# Ring exchange in the Wigner crystal: the Thouless Hamiltonian and its sign rule

In a Wigner crystal each electron sits near a lattice site and carries an internal label, its spin and possibly its valley. Tunnelling lets groups of electrons trade places, and this permutes the labels among the sites. This page derives the resulting Hamiltonian,

$$H_{\rm eff}=J_2\sum \hat P_{ij}-J_3\sum\left(\hat P_3+\hat P_3^{-1}\right)+J_4\sum\left(\hat P_4+\hat P_4^{-1}\right)-\dots ,$$

where $\hat P_{ij}$ swaps the labels on two sites, $\hat P_n$ shifts them around a ring of $n$ sites, and every $J_n$ is positive. The positivity comes from the spatial problem, and the alternating signs come from Fermi statistics. We then obtain the Curie–Weiss temperature on the triangular lattice for spin 1/2 and for the SU(4) case of two valleys.

## 1. Premises and conventions

Take $M$ electrons of mass $m$ in a plane, in a medium of dielectric constant $\kappa$. Each has $N$ internal states, called flavours: $N=2$ for spin alone, $N=4$ for spin and two valleys. The Hamiltonian is

$$H=-\frac{\hbar^2}{2m}\sum_i\nabla_i^2+V,\qquad V=\sum_{i<j}\frac{e^2}{4\pi\varepsilon_0\kappa\,|\mathbf r_i-\mathbf r_j|}+\sum_i u(\mathbf r_i), \tag{1}$$

where the smooth one-electron potential $u$ contains the neutralising background and the confinement. The results hold under the following premises.

- **P1. The Hamiltonian is real and independent of flavour.** All flavours have the same isotropic mass and feel the same potential. There is no spin–orbit coupling, no intervalley scattering and no vector potential.
- **P2. The electrons form a pinned crystal.** The absolute minima of $V$ are $M!$ isolated points of configuration space, one for each way of assigning the electrons to $M$ fixed sites $\mathbf R_1,\dots,\mathbf R_M$.
- **P3. One spatial state is kept per minimum.** It is the nodeless state constructed in Section 2. Vibrationally excited states are left out.
- **P4. Tunnelling is weak.** We work to first order in the overlaps and tunnelling amplitudes between these states, and drop their products.
- **P5. The lattice is triangular and the rings are short.** We keep rings of two, three and four nearest-neighbour steps, give equal amplitudes to rings related by a lattice symmetry, and drop boundary terms when counting per site.

Sections 2 to 5 use P1 to P4. Premise P5 enters in Section 6.

A permutation $P$ of the numbers $1,\dots,M$ acts on a spatial function $f$ through the operator $U_P$, and on a flavour wavefunction $\eta$ through the operator $\hat P$:

$$(U_Pf)(\mathbf r_1,\dots,\mathbf r_M)=f(\mathbf r_{P(1)},\dots,\mathbf r_{P(M)}),$$

$$(\hat P\eta)(\alpha_1,\dots,\alpha_M)=\eta(\alpha_{P(1)},\dots,\alpha_{P(M)}).$$

Both are unitary and follow the group law: $U_PU_Q=U_{PQ}$, and likewise for the flavour operators. We write $\mathrm{id}$ for the identity and $\operatorname{sgn}P=\pm1$ for the parity. Since $V$ is symmetric in the coordinates, $H$ commutes with every $U_P$.

## 2. One nodeless state for each minimum

By P1 the spatial problem can be treated first, as if the electrons were distinguishable and had no flavour. A configuration is a point in a space of $2M$ dimensions. Let $X_P$ be the minimum at which electron $P(i)$ sits on site $i$, so that at $X_{\rm id}$ electron $i$ sits on site $i$.

Surround each $X_P$ by a ball $B_P$. All balls have the same radius, small enough that they are disjoint and contain no configuration in which two electrons coincide. Remove every ball except $B_{\rm id}$ from configuration space, and call the remaining region $\Omega$. This region is connected and contains a single absolute minimum of $V$.

Define $\phi$ as the normalised ground state of $H$ in $\Omega$ with hard walls on the removed balls:

$$H\phi=E_0\phi\ \text{ in }\Omega,\qquad \phi=0\ \text{ on and inside }B_Q\quad(Q\ne\mathrm{id}). \tag{2}$$

The Perron–Frobenius theorem for Schrödinger operators says that, for a real potential on a connected region and without a vector potential, the ground state is nondegenerate and has no nodes. We can therefore choose $\phi>0$ inside $\Omega$.

The states for the other minima are relabelled copies,

$$\phi_P=U_P\,\phi .$$

Each has the same energy $E_0$ in its own region. Relabelling the arguments does not change the values a function takes, so each $\phi_P$ is non-negative. Moreover, $\phi_P$ is positive on $B_P$ and vanishes on all the other balls, which makes the $M!$ functions linearly independent. They span the spatial subspace of P3. Their overlaps are

$$s_P=\langle\phi|\phi_P\rangle\qquad(P\neq\mathrm{id}).$$

## 3. The tunnelling amplitudes are positive

### The surface formula

The functions $\phi_P$ have kinks at the hard walls, so we write the matrix elements of $H-E_0$ in the form that contains first derivatives:

$$w(f,g)=\int\left[\frac{\hbar^2}{2m}\nabla f\cdot\nabla g+(V-E_0)fg\right]d^{2M}r .$$

Here $\nabla$ is the gradient in configuration space. For real functions $w$ is symmetric, and it is unchanged when the same $U_P$ is applied to both arguments.

Put $g=\phi$. The integrand vanishes outside $\Omega$, and Green's identity in $\Omega$ gives

$$w(f,\phi)=\int_\Omega f\,(H-E_0)\phi\;d^{2M}r+\frac{\hbar^2}{2m}\oint_{\partial\Omega}f\,\partial_\nu\phi\;dS ,$$

where $\partial_\nu$ is the derivative along the normal that points out of $\Omega$, into the removed balls. The volume term is zero by (2).

For $f=\phi$ the surface term is zero as well, so $w(\phi,\phi)=0$. For $f=\phi_P$ with $P\neq\mathrm{id}$, the function $f$ vanishes on every sphere except $\partial B_P$. Hence

$$w(\phi_P,\phi)=-J_P,\qquad J_P=\frac{\hbar^2}{2m}\oint_{\partial B_P}\phi_P\,(-\partial_\nu\phi)\;dS. \tag{3}$$

Both factors in the integrand have a known sign. The first, $\phi_P$, is positive on $\partial B_P$. The function $\phi$ is positive in $\Omega$ and falls to zero at the wall, so $-\partial_\nu\phi\ge0$. Hopf's boundary lemma, which applies because the sphere is smooth and $V$ is bounded near it, makes this inequality strict. Therefore

$$J_P>0\quad\text{for every }P\ne\mathrm{id}. \tag{4}$$

The parity of $P$ played no part in this argument.

Invariance under relabelling gives $w(\phi_P,\phi)=w(\phi,\phi_{P^{-1}})$, and the symmetry of $w$ then gives $J_{P^{-1}}=J_P$. A ring thus has the same amplitude in its two senses of rotation. For any two different minima,

$$w(\phi_P,\phi_Q)=-J_{P^{-1}Q},\qquad\langle\phi_P|\phi_Q\rangle=s_{P^{-1}Q}. \tag{5}$$

### A check on two wells

Formula (3) can be checked on one particle on a line, in the potential $-(\hbar^2q/m)[\delta(x)+\delta(x-d)]$. An isolated well binds the state $\sqrt q\,e^{-q|x|}$. Place the hard wall at a distance $\rho$ in front of the other well, with $q(d-2\rho)\gg1$. To leading order, the left state between its well and the wall is

$$\phi(x)=\sqrt q\left[e^{-qx}-e^{-q(2d-2\rho-x)}\right].$$

At the wall, $x=d-\rho$, its slope is $-2q^{3/2}e^{-q(d-\rho)}$, and the right state has the value $\sqrt q\,e^{-q\rho}$ there. Formula (3) gives

$$J=\frac{\hbar^2q^2}{m}\,e^{-qd},$$

from which $\rho$ has cancelled.

Solving the two-well problem directly, the matching conditions at the wells give decay constants $q_\pm=q(1\pm e^{-q_\pm d})$ for the even and odd states. To first order in $e^{-qd}$ their energies $-\hbar^2q_\pm^2/2m$ equal $-\hbar^2q^2/2m\mp J$. The two calculations agree, and the nodeless even state is the lower one.

### Why low density means weak tunnelling

For an areal density $n_s$ define

$$a=\frac1{\sqrt{\pi n_s}},\qquad a_B=\frac{4\pi\varepsilon_0\kappa\hbar^2}{me^2},\qquad r_s=\frac a{a_B},\qquad E_C=\frac{e^2}{4\pi\varepsilon_0\kappa a}.$$

With lengths measured in units of $a$, equation (1) becomes

$$\frac H{E_C}=-\frac1{2r_s}\nabla^2+v,\qquad v=\frac V{E_C}.$$

Scale $u$ and the balls with the density so that $v$ and $\Omega$ stay fixed. Then $r_s^{-1/2}$ takes the place of Planck's constant, with two consequences. First, expanding $v$ to second order about a minimum gives vibrational energies proportional to

$$\hbar\omega_0=E_C\,r_s^{-1/2}. \tag{6}$$

Second, in the WKB approximation $\phi$ decays away from $X_{\rm id}$ as $\exp(-\sqrt{r_s}\,S)$. Here $S$ is the least value of $\int\sqrt{2(v-v_{\min})}\,d\ell$ over paths in $\Omega$ from the minimum to the point considered, and it does not depend on $r_s$. Each overlap $s_P$ and each amplitude $J_P$ contains such a tail, so both fall exponentially with $\sqrt{r_s}$. Premise P4 is therefore an expansion about the low-density limit.

## 4. Imposing Fermi statistics

A general state in the subspace of P3, now with flavour included, is $\sum_P\phi_P\otimes\eta_P$, with one flavour wavefunction for each minimum. The Pauli principle requires that permuting positions and flavours together multiply the state by the parity:

$$(U_Q\otimes\hat Q)\,\Psi=\operatorname{sgn}Q\;\Psi .$$

Because the $\phi_P$ are linearly independent, we can compare the coefficients of $\phi_Q$ on the two sides. This gives $\hat Q\eta_{\rm id}=\operatorname{sgn}Q\;\eta_Q$. One flavour wavefunction thus fixes all the others, and every allowed state has the form

$$\Psi_\eta=\frac1{\sqrt{M!}}\sum_P\operatorname{sgn}P\;\phi_P\otimes\hat P\eta . \tag{7}$$

Conversely, the group law shows that (7) is antisymmetric for any $\eta$. The low-energy space therefore has dimension $N^M$.

Near $X_{\rm id}$ electron $i$ is on site $i$, so $\eta(\alpha_1,\dots,\alpha_M)$ is the amplitude for site $i$ to carry flavour $\alpha_i$. From here on the indices of $\eta$ label sites, and $\hat P$ moves flavours between sites.

By P1, $H$ does not act on flavour. The matrix element between two states of the form (7) is then

$$\langle\Psi_{\eta'}|H-E_0|\Psi_\eta\rangle=\frac1{M!}\sum_{P,Q}\operatorname{sgn}P\,\operatorname{sgn}Q\;w(\phi_P,\phi_Q)\,\langle\eta'|\hat P^{-1}\hat Q|\eta\rangle .$$

Set $R=P^{-1}Q$. We have $\operatorname{sgn}P\,\operatorname{sgn}Q=\operatorname{sgn}R$, and by (5) the rest of the summand also depends on $P$ and $Q$ through $R$ alone. Each $R$ occurs $M!$ times, which cancels the prefactor, and the term $R=\mathrm{id}$ is zero. The same steps apply to the overlap. The results are

$$\langle\Psi_{\eta'}|H-E_0|\Psi_\eta\rangle=\langle\eta'|\hat W|\eta\rangle,\qquad \hat W=-\sum_{R\ne\mathrm{id}}\operatorname{sgn}R\;J_R\,\hat R,$$

$$\langle\Psi_{\eta'}|\Psi_\eta\rangle=\langle\eta'|1+\hat s|\eta\rangle,\qquad \hat s=\sum_{R\ne\mathrm{id}}\operatorname{sgn}R\;s_R\,\hat R .$$

The Rayleigh–Ritz condition in this subspace is $\hat W\eta=(E-E_0)(1+\hat s)\eta$. The energies $E-E_0$ are thus the eigenvalues of

$$(1+\hat s)^{-1/2}\,\hat W\,(1+\hat s)^{-1/2}=\hat W-\tfrac12\left(\hat s\hat W+\hat W\hat s\right)+\dots$$

Every term after the first contains a product of an overlap and a tunnelling amplitude, and is dropped by P4. Measuring energy from $E_0$, we obtain the **Thouless Hamiltonian**

$$H_{\rm eff}=-\sum_{P\ne\mathrm{id}}\operatorname{sgn}P\;J_P\,\hat P,\qquad J_P>0. \tag{8}$$

It is Hermitian because $J_{P^{-1}}=J_P$. It has SU($N$) symmetry because a permutation commutes with any unitary transformation applied equally to the flavours of all sites. The constants $J_P$ were defined in (3) without reference to flavour, so they are the same for every $N$.

## 5. The sign rule

A cyclic permutation of $n$ sites is a product of $n-1$ transpositions and has parity $(-1)^{n-1}$. Its coefficient in (8) is therefore $(-1)^nJ_n$, where $J_n$ is the amplitude of that ring. A transposition is its own inverse, while a longer ring occurs in two senses. One ring contributes

$$h_2=J_2\hat P_{ij},\qquad h_n=(-1)^nJ_n\left(\hat P_n+\hat P_n^{-1}\right)\quad(n\ge3).$$

Since $\hat P_n$ is unitary and its $n$th power is the identity, its eigenvalues are $e^{2\pi ik/n}$ with $k=0,\dots,n-1$. All of them occur for $N\ge2$: take the $n$ states in which one site of the ring differs in flavour from the rest, and form their Fourier sums. Thus $h_2$ has eigenvalues $\pm J_2$, and for $n\geq3$ the eigenvalues of $h_n$ are

$$2(-1)^nJ_n\cos\frac{2\pi k}{n}.$$

Call a state ferromagnetic if it is unchanged by every permutation of the sites. The state with the same flavour on all sites is one example, and its SU($N$) rotations are others. A ferromagnetic state has $k=0$ on every ring, which gives the rule.

- **Odd rings are ferromagnetic.** For odd $n$ the value $k=0$ gives $-2J_n$, the lowest eigenvalue. In a Hamiltonian made of odd rings alone, a ferromagnetic state minimises every term at once and is a ground state.
- **Even rings are antiferromagnetic.** For even $n$ the value $k=0$ gives the highest eigenvalue. The lowest has $k=n/2$, and is reached for example by $|\alpha\gamma\alpha\gamma\dots\rangle-|\gamma\alpha\gamma\alpha\dots\rangle$ with two different flavours $\alpha$ and $\gamma$. For two spins this is the singlet.

Equation (8) also gives a bound. No $\hat P$ has an expectation value of modulus greater than one, so no energy lies below $-\sum_PJ_P$. The bound is reached by a totally antisymmetric flavour state, for which $\hat P\eta=\operatorname{sgn}P\,\eta$. In that case the signs in (7) cancel and the spatial factor is the nodeless sum $\sum_P\phi_P$. Such a state needs a different flavour on each site, so it exists if and only if $M\le N$. Four electrons with $N=4$ therefore have the antisymmetric SU(4) singlet as their ground state for any positive values of the amplitudes.

## 6. The triangular lattice

We now use P5. Each site has six neighbours and each bond has two ends, so there are three bonds per site. Each site touches six triangles and each triangle has three corners, so there are two triangles per site. A ring of four nearest-neighbour steps is a rhombus made of two triangles. Each bond is the short diagonal of one rhombus, so there are three rhombi per site.

Equation (8) becomes

$$H_{\rm eff}=J_2\sum_{\rm bonds}\hat P_{ij}-J_3\sum_{\rm triangles}\left(\hat P_3+\hat P_3^{-1}\right)+J_4\sum_{\rm rhombi}\left(\hat P_4+\hat P_4^{-1}\right), \tag{9}$$

with each bond, triangle and rhombus counted once. Counting both senses of rotation, the numbers $c_n$ of $n$-site permutation operators per site are

$$c_2=3,\qquad c_3=4,\qquad c_4=6. \tag{10}$$

### Pair exchange in terms of Pauli matrices

For two spins, $\boldsymbol\sigma_i\cdot\boldsymbol\sigma_j$ equals $1$ on the symmetric triplet and $-3$ on the antisymmetric singlet. For $N=2$ this gives

$$\hat P_{ij}=\tfrac12\left(1+\boldsymbol\sigma_i\cdot\boldsymbol\sigma_j\right).$$

With two valleys, a swap of flavours is a swap of spins together with a swap of valleys. Writing $\boldsymbol\tau$ for the Pauli matrices of the valley index, we have for $N=4$

$$\hat P_{ij}=\tfrac14\left(1+\boldsymbol\sigma_i\cdot\boldsymbol\sigma_j\right)\left(1+\boldsymbol\tau_i\cdot\boldsymbol\tau_j\right).$$

### When three-rings reduce to pairs

The projector onto flavour states that are totally antisymmetric on a triangle $ijk$ is the signed average of its six permutations:

$$\hat A=\tfrac16\left(1-\hat P_{ij}-\hat P_{jk}-\hat P_{ki}+\hat P_3+\hat P_3^{-1}\right).$$

Its rank is the number of ways to choose three different flavours, $\binom N3$. Rearranging gives

$$\hat P_3+\hat P_3^{-1}=\hat P_{ij}+\hat P_{jk}+\hat P_{ki}-1+6\hat A .$$

Insert this in (9). Each bond belongs to two triangles and there are $2M$ triangles, so

$$H_{\rm eff}=(J_2-2J_3)\sum_{\rm bonds}\hat P_{ij}-6J_3\sum_{\rm triangles}\hat A+J_4\sum_{\rm rhombi}\left(\hat P_4+\hat P_4^{-1}\right)+2MJ_3. \tag{11}$$

For spin 1/2 there are two flavours, and $\hat A=0$. Apart from a constant, the three-rings then merge into an effective pair exchange

$$J_2^{\rm eff}=J_2-2J_3\qquad(N=2), \tag{12}$$

which is ferromagnetic when $J_3>J_2/2$.

For $N=4$ the projector has rank four. The second term of (11) survives as a three-site interaction that lowers the energy of antisymmetric triples, so the SU(4) Hamiltonian depends on $J_2$ and $J_3$ separately.

## 7. The Curie–Weiss temperature

Let $N$ be even, and let $y_i$ be a flavour-diagonal operator on site $i$ that equals $+1$ for half of the flavours and $-1$ for the other half. Examples are $\sigma_i^z$ and, for $N=4$, $\tau_i^z$. Add to (9) a term $-bY$ with $Y=\sum_iy_i$. The field $b$ has the units of energy and couples to flavour alone, leaving the orbital motion unchanged.

Define the susceptibility per site as $\chi=M^{-1}\partial\langle Y\rangle/\partial b$ at $b=0$, and write $\beta=1/k_BT$. The operator $Y$ commutes with every permutation. Also $\langle Y\rangle=0$ at $b=0$, because a flavour rotation that interchanges the two halves reverses $Y$ and leaves $H_{\rm eff}$ unchanged. Differentiating the thermal average therefore gives

$$\chi=\frac\beta M\,\langle Y^2\rangle .$$

Let $\langle\,\cdot\,\rangle_0=N^{-M}\operatorname{Tr}(\,\cdot\,)$ denote the average at infinite temperature. In this average the sites are independent, so $\langle Y^2\rangle_0=M$. Expanding $e^{-\beta H_{\rm eff}}$ in both the numerator and the partition function,

$$\chi=\beta\left[1-\frac\beta M\Big(\langle H_{\rm eff}Y^2\rangle_0-M\langle H_{\rm eff}\rangle_0\Big)+O(\beta^2)\right].$$

The Curie–Weiss temperature $\theta$ is defined by matching this series to

$$\chi=\frac1{k_B(T-\theta)}=\beta\left[1+\frac\theta T+\dots\right].$$

With this convention a positive $\theta$ enhances the susceptibility above the Curie value $\beta$. The matching gives

$$k_B\theta=-\frac1M\Big(\langle H_{\rm eff}Y^2\rangle_0-M\langle H_{\rm eff}\rangle_0\Big). \tag{13}$$

### The trace for one ring

All the traces needed follow from $\langle\hat P_ne^{xY}\rangle_0$, where $x$ is an auxiliary variable. In the basis of definite flavours, a diagonal element of $\hat P_n$ is one if all $n$ sites of the ring carry the same flavour, and zero otherwise. Summing over that common flavour gives $N\cosh nx$. Each of the other $M-n$ sites gives $N\cosh x$. Dividing by $N^M$,

$$\langle\hat P_ne^{xY}\rangle_0=N^{1-n}\cosh(nx)\,(\cosh x)^{M-n}.$$

The value at $x=0$ is $\langle\hat P_n\rangle_0=N^{1-n}$. The second derivative at $x=0$ is $\langle\hat P_nY^2\rangle_0=N^{1-n}(n^2+M-n)$. The terms proportional to $M$ cancel in the combination required by (13):

$$\langle\hat P_nY^2\rangle_0-M\langle\hat P_n\rangle_0=\frac{n(n-1)}{N^{n-1}}. \tag{14}$$

### The sum over rings

The Hamiltonian (9) contains $c_nM$ operators of length $n$, each with the coefficient $(-1)^nJ_n$. Equations (13) and (14) give

$$k_B\theta=-\sum_n(-1)^n\,c_n\,\frac{n(n-1)}{N^{n-1}}\,J_n. \tag{15}$$

Odd rings raise $\theta$ and even rings lower it, in agreement with the sign rule. With the counts (10),

$$k_B\theta=-\frac6N\left(J_2-\frac{4J_3}N+\frac{12J_4}{N^2}\right). \tag{16}$$

For spin 1/2 and for two valleys this reads

$$k_B\theta_{N=2}=-3\left(J_2-2J_3+3J_4\right), \tag{17}$$

$$k_B\theta_{N=4}=-\tfrac32\left(J_2-J_3+\tfrac34J_4\right). \tag{18}$$

The derivation did not depend on which half of the flavours has $y=+1$, so for $N=4$ the spin and valley susceptibilities have the same $\theta$.

In (17), $J_2$ and $J_3$ appear in the combination (12), as they must. In (18) they do not, and the difference is the projector term of (11). Applying (14) to each permutation in $\hat A$ gives

$$\langle\hat AY^2\rangle_0-M\langle\hat A\rangle_0=\frac16\left(-\frac6N+\frac{12}{N^2}\right)=\frac{2-N}{N^2}.$$

The projector term thus adds $12J_3(2-N)/N^2$ to $k_B\theta$. This is zero for $N=2$. For $N=4$ it is $-\tfrac32J_3$, and it cancels half of the $3J_3$ that comes from the pair term of (11).

By (15), going from two flavours to four divides the contribution of an $n$-ring by $2^{n-1}$. The balance between rings changes, and $\theta$ can change sign at fixed amplitudes. From (17) and (18), $\theta_{N=2}>0>\theta_{N=4}$ holds when

$$\tfrac12\left(J_2+3J_4\right)<J_3<J_2+\tfrac34J_4. \tag{19}$$

This interval is non-empty when $J_4<\tfrac23J_2$.

## 8. Numerical illustration: a two-valley silicon layer

Consider a model of an electron layer in silicon. We assume two equivalent valleys that obey P1, with an assumed in-plane mass of 0.2 electron masses. For $\kappa$ we take the compiled static dielectric constant of silicon, 11.7 (Ioffe Institute, room temperature), and assume that it applies uniformly and at low temperature. The density is 2 × 10⁹ cm⁻², and we assume that the layer is a crystal obeying P2 to P5 at this density.

The scales of Section 3 are then $a_B=$ 3.10 nm, $a=$ 126 nm and $r_s=$ 40.8. The Coulomb energy is $E_C=$ 0.976 meV, and the vibrational scale (6) is $\hbar\omega_0/k_B=$ 1.77 K.

For the ring amplitudes we assume $J_2/k_B=$ 0.1 mK, $J_3/k_B=$ 0.09 mK and $J_4/k_B=$ 0.02 mK. The largest of them is a fraction 5.6 × 10⁻⁵ of the vibrational scale. The results below rest on these assumed values and belong to the model.

We compare the layer with degenerate valleys, $N=4$, with the same layer after one valley has been raised by a uniform energy. That shift commutes with all permutations and does not enter (3), so the amplitudes are unchanged. In the limit where it is large compared with $k_BT$ and the $J_n$, the upper valley is empty and $N=2$. The terms of (15) and their sums are:

| Contribution to $\theta$ (mK) | Two valleys, $N=4$ | One valley, $N=2$ |
|---|---|---|
| Pair exchange | -0.1500 | -0.3000 |
| Three-rings | 0.1350 | 0.5400 |
| Four-rings | -0.0225 | -0.1800 |
| Total | -0.0375 | 0.0600 |

The interval (19) for $J_3/k_B$ runs from 0.080 mK to 0.115 mK, and the assumed value lies inside it. At a temperature of 5 mK, which is more than ten times every $J_n/k_B$ and less than a hundredth of $\hbar\omega_0/k_B$, the first correction $\theta/T$ to the Curie law is −0.75 % with two valleys and 1.2 % with one.

With one valley the effective pair exchange (12) is ferromagnetic, $J_2^{\rm eff}/k_B=$ -0.080 mK, and it outweighs the four-rings, so $\theta$ is positive. With two valleys the pair contribution is halved while the three-ring contribution is divided by four, and the same three tunnelling amplitudes give a negative $\theta$.

The plot below shows $\theta$ from (17) and (18) as $J_3$ is varied, with $J_2/k_B=$ 0.1 mK and $J_4/k_B=$ 0.02 mK held fixed. The one-valley line is four times as steep and crosses zero at $J_3/k_B=$ 0.080 mK, while the two-valley line crosses only at 0.115 mK. Between these crossings lies the interval (19), in which emptying one valley turns $\theta$ from negative to positive.

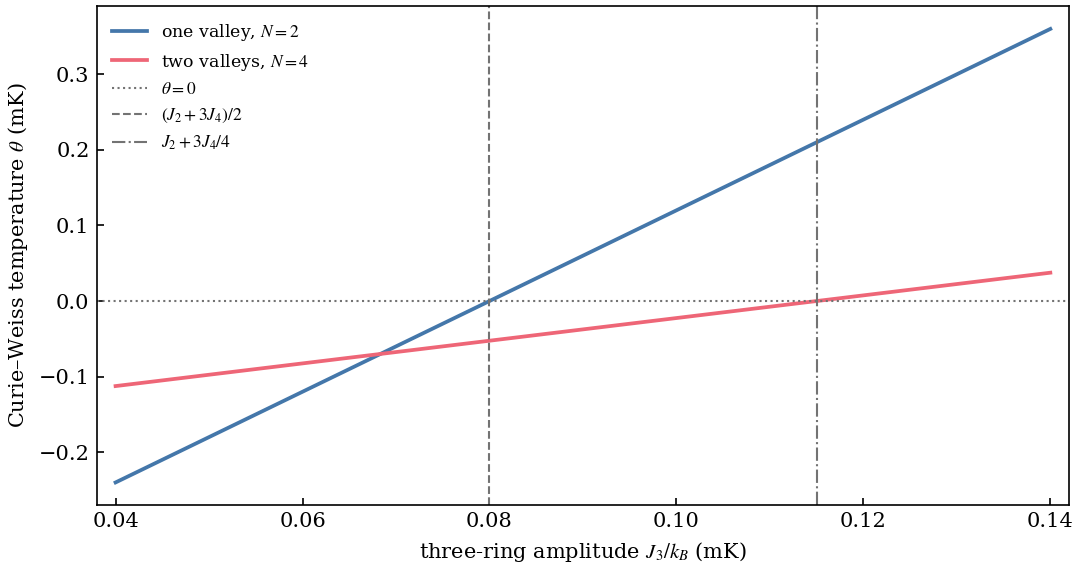

